\textbf{Question: does a polymer film move the resonance of a spherical impedance probe up or down?}

I am modelling a metal sphere of radius $a$ = 2 mm as an impedance probe in a fluorocarbon plasma, and I want to read the electron density from its series resonance. Suppose a polymer film of thickness $t$ = 0.01 mm grows on the sphere. One argument says that putting a dielectric into the sheath raises the capacitance and lowers the resonance. Another says that an extra layer in series lowers the capacitance and raises the resonance. Which is right, how large is the shift, and how does it compare with a small change of sheath thickness or density?

\bigskip
\textbf{Answer}

Your two arguments hold different things fixed. If the outer edge of the sheath stays where it is, the resonance falls. If the sheath keeps its thickness and is pushed outward, the resonance rises, provided the film's permittivity is below a threshold derived below.

\subsection*{The resonance with and without a film}

Take concentric regions: the metal for $r<a$, a lossless insulating film of constant relative permittivity $\varepsilon_f>1$ out to $r_f=a+t$, an electron-free sheath with the permittivity of vacuum out to $b=r_f+s$, and unbounded uniform plasma of density $n$ beyond. The electrons are cold, collisionless and unmagnetised, and the ions do not move at the probe frequency. The signal is small, varies as $e^{i\omega t}$ and is treated electrostatically, with $b$ taken small compared with $c/\omega$ and $c/\omega_p$. In SI units the plasma has the relative permittivity
\begin{equation}
\varepsilon_p=1-\frac{\omega_p^2}{\omega^2},\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0 m_e}.
\end{equation}

An oscillating charge $Q$ on the sphere gives the displacement field $Q/4\pi r^2$ in all three layers. Integrating the electric field from $a$ to infinity gives the probe voltage
\begin{equation}
U=\frac{Q}{4\pi\varepsilon_0}\left[\frac{1}{\varepsilon_f}\left(\frac1a-\frac1{r_f}\right)+\frac1{r_f}-\frac1b+\frac{1}{\varepsilon_p b}\right].
\end{equation}
The terms that do not contain $b$ add up to $1/a_e$, where
\begin{equation}
a_e=\frac{\varepsilon_f a r_f}{\varepsilon_f a+t}=a+\frac{(\varepsilon_f-1)\,a\,t}{\varepsilon_f a+t}.
\label{ae}
\end{equation}
The coated probe therefore acts as a bare sphere of radius $a_e$, with $a<a_e<r_f$. The current is $i\omega Q$, so the impedance is
\begin{equation}
Z=\frac{1}{4\pi i\omega\varepsilon_0 a_e}\,\frac{\omega^2-\omega_s^2}{\omega^2-\omega_p^2},
\qquad
\omega_s=\omega_p\sqrt{1-\frac{a_e}{b}}.
\label{res}
\end{equation}
The series resonance is the zero at $\omega_s$. Since $0<a_e<b$, it lies below $\omega_p$ for every film and sheath in this model. For the clean probe, with sheath thickness $s_0$ and $b_0=a+s_0$, it is $\omega_0=\omega_p\sqrt{1-a/b_0}$.

\subsection*{Predicting the shifts}

Read Eq.~\eqref{res} as $\omega_s^2=\omega_p^2\,g/b$, where $g=b-a_e$ is the equivalent vacuum gap. The fractional shift of $\omega_s$ is half the fractional change of $n$, plus half that of $g$, minus half that of $b$.

Let $t$ and the change $\delta s$ of sheath thickness be small compared with $s_0$ and $a$, and let $\delta n$ be small compared with $n$. Equation~\eqref{ae} gives $a_e\simeq a+t(1-1/\varepsilon_f)$. The edge moves by $\delta b=t+\delta s$, so the gap changes by $\delta g=t/\varepsilon_f+\delta s$. To first order,
\begin{equation}
\frac{\delta\omega_s}{\omega_0}=\frac{\delta n}{2n}
+\frac t2\left(\frac{1}{\varepsilon_f s_0}-\frac1{b_0}\right)
+\frac{a\,\delta s}{2s_0b_0}.
\label{lin}
\end{equation}
The density is fixed in the first five of the following cases.

\textbf{1. Film grows, outer radius fixed.} Dielectric replaces vacuum, the gap narrows, and the resonance falls. This is your first argument. Putting $\delta s=-t$ in Eq.~\eqref{lin} gives the fractional shift $-(t/2s_0)(1-1/\varepsilon_f)$.

\textbf{2. Film grows, sheath thickness fixed.} The gap widens by $t/\varepsilon_f$, which raises the resonance. This is your second argument. But $b$ also grows by $t$, which lowers it. The two effects are the two parts of the middle term of Eq.~\eqref{lin}, and the first wins when $\varepsilon_f s_0<b_0$.

\textbf{3. The same, with a larger permittivity.} The gain in gap shrinks while the gain in radius stays, so the sign can reverse. For any film thickness, Eq.~\eqref{ae} with $s=s_0$ gives
\begin{equation}
\frac{b}{a_e}-\frac{b_0}{a}=\frac{t}{a r_f}\left(\frac{b}{\varepsilon_f}-s_0\right).
\end{equation}
Because $\omega_s$ increases with $b/a_e$, the resonance rises for $\varepsilon_f<b/s_0$ and falls for $\varepsilon_f>b/s_0$.

\textbf{4. Film grows, sheath voltage fixed.} Now a sheath model must supply $\delta s$. Assume a uniform ion density $n$ in the sheath and zero static field at $r=b$. Gauss's law gives an inward field of magnitude $en(b^3-r^3)/3\varepsilon_0r^2$, and the static drop from the plasma to the film surface is
\begin{equation}
V=\frac{ens^2}{2\varepsilon_0}\left(1+\frac{2s}{3r_f}\right).
\label{V}
\end{equation}
Holding $V$ constant while $r_f$ grows by $t$ requires, to first order,
\begin{equation}
\delta s=\frac{s_0^2}{3ab_0}\,t.
\label{ds}
\end{equation}
The sheath thickens, so the resonance ends up above that of case 2, by $s_0t/6b_0^2$ in fractional terms.

\textbf{5. No film, thicker sheath.} The gap and the outer radius grow by the same length. The gap is the smaller of the two, so its fractional growth is larger and the resonance rises.

\textbf{6. No film, higher density, geometry fixed.} The resonance rises in proportion to $\sqrt n$.

\subsection*{Calculating the shifts}

Take as assumed model parameters $n$ = 1.0 × 10¹⁰ cm$^{-3}$, $s_0$ = 0.4 mm and $\varepsilon_f$ = 2, with a second assumed value $\varepsilon_f$ = 10 for case 3. The numbers that follow belong to this model. The plasma frequency is $\omega_p/2\pi$ = 898 MHz, the clean resonance is $\omega_0/2\pi$ = 367 MHz, and the electrostatic parameter is $\omega_pb_0/c$ = 0.045. Equation~\eqref{V} gives $V$ = 16.4 V for the clean probe. With your film the threshold permittivity is $b/s_0$ = 6.03, which lies between the two assumed values.

The plot below shows the fractional shift from Eqs.~\eqref{ae} and \eqref{res} against $\varepsilon_f$, for $a$ = 2 mm, $t$ = 0.01 mm, $s_0$ = 0.4 mm and constant density. With the outer radius fixed the resonance falls for every $\varepsilon_f>1$, whereas with the sheath thickness fixed it rises below $\varepsilon_f$ = 6.03 and falls above that value. The curve for fixed sheath voltage lies just above the one for fixed thickness, so it changes sign at a slightly larger permittivity.

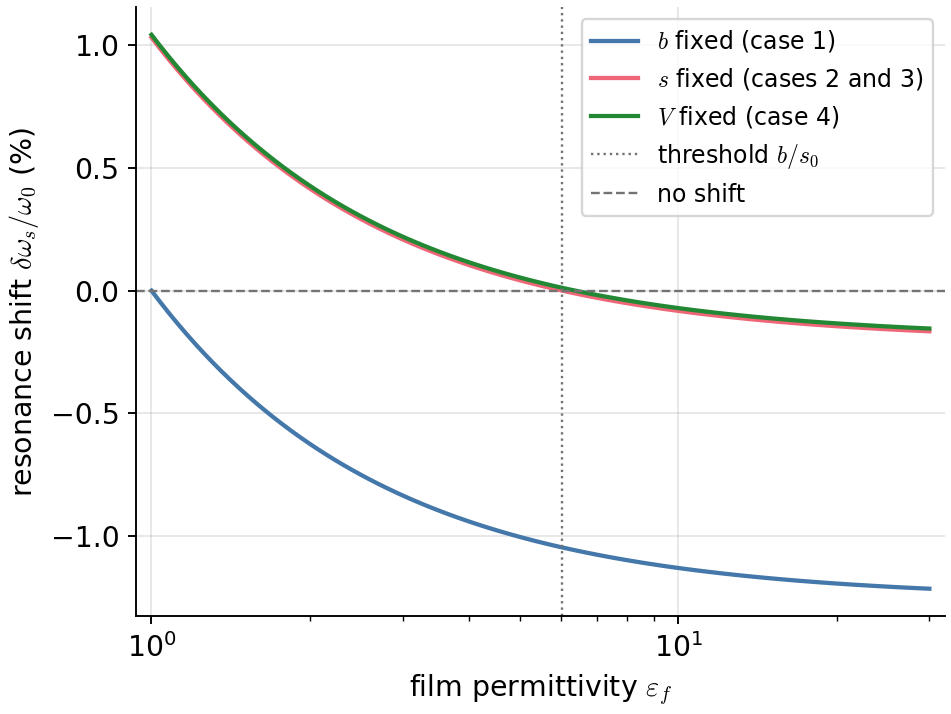

In the table, the first-order column is Eq.~\eqref{lin}. The last two columns come from Eqs.~\eqref{ae} and \eqref{res} without expansion, with Eq.~\eqref{V} solved for $s$ in case 4.

\begin{center}
\begin{tabular}{llrrr}
\hline
Change & Predicted & First order (\%) & Full (\%) & Shift (MHz)\\
\hline
1. Film, $b$ fixed & down & -0.625 & -0.625 & -2.29\\
2. Film, $s$ fixed & up & 0.417 & 0.416 & 1.52\\
3. As 2, $\varepsilon_f$ = 10 & down & -0.083 & -0.082 & -0.30\\
4. Film, $V$ fixed & up & 0.428 & 0.427 & 1.57\\
5. $s$ up by 0.01 mm & up & 1.042 & 1.032 & 3.78\\
6. $n$ up by 2\% & up & 1.000 & 0.995 & 3.65\\
\hline
\end{tabular}
\end{center}

Every sign comes out as predicted, and each first-order shift is within 2\% of the full one. Cases 2 and 4 are close because Eq.~\eqref{ds} gives $\delta s/t$ = 0.011. Keeping $b$ fixed as in case 1 would require the sheath voltage to drop by 5.3\% as the film grows. At constant density and sheath voltage, your second argument therefore gives the right sign for the film with $\varepsilon_f$ = 2.

\subsection*{What this does to the density reading}

If you convert the shifted resonance to a density with the clean geometry, you obtain
\begin{equation}
\frac{n_{\rm app}}{n}=\left(\frac{\omega_s}{\omega_0}\right)^2=\frac{1-a_e/b}{1-a/b_0}.
\end{equation}
In case 2 this overestimates the density by 0.83\%. Once the film has grown to 0.1 mm at the same sheath thickness, the overestimate is 8.3\%.

The pole of Eq.~\eqref{res} at $\omega_p$ separates a real density change from this error. A density change at fixed geometry moves the pole and the zero by the same fraction, whereas a film moves the zero and leaves the pole in place. The two frequencies thus determine $n$ and $a_e/b$. They cannot separate a film from a change of sheath thickness: by Eq.~\eqref{lin}, the film of case 2 shifts the resonance as much as thickening the sheath of the clean probe by $t(b_0/\varepsilon_f-s_0)/a$ = 0.0040 mm.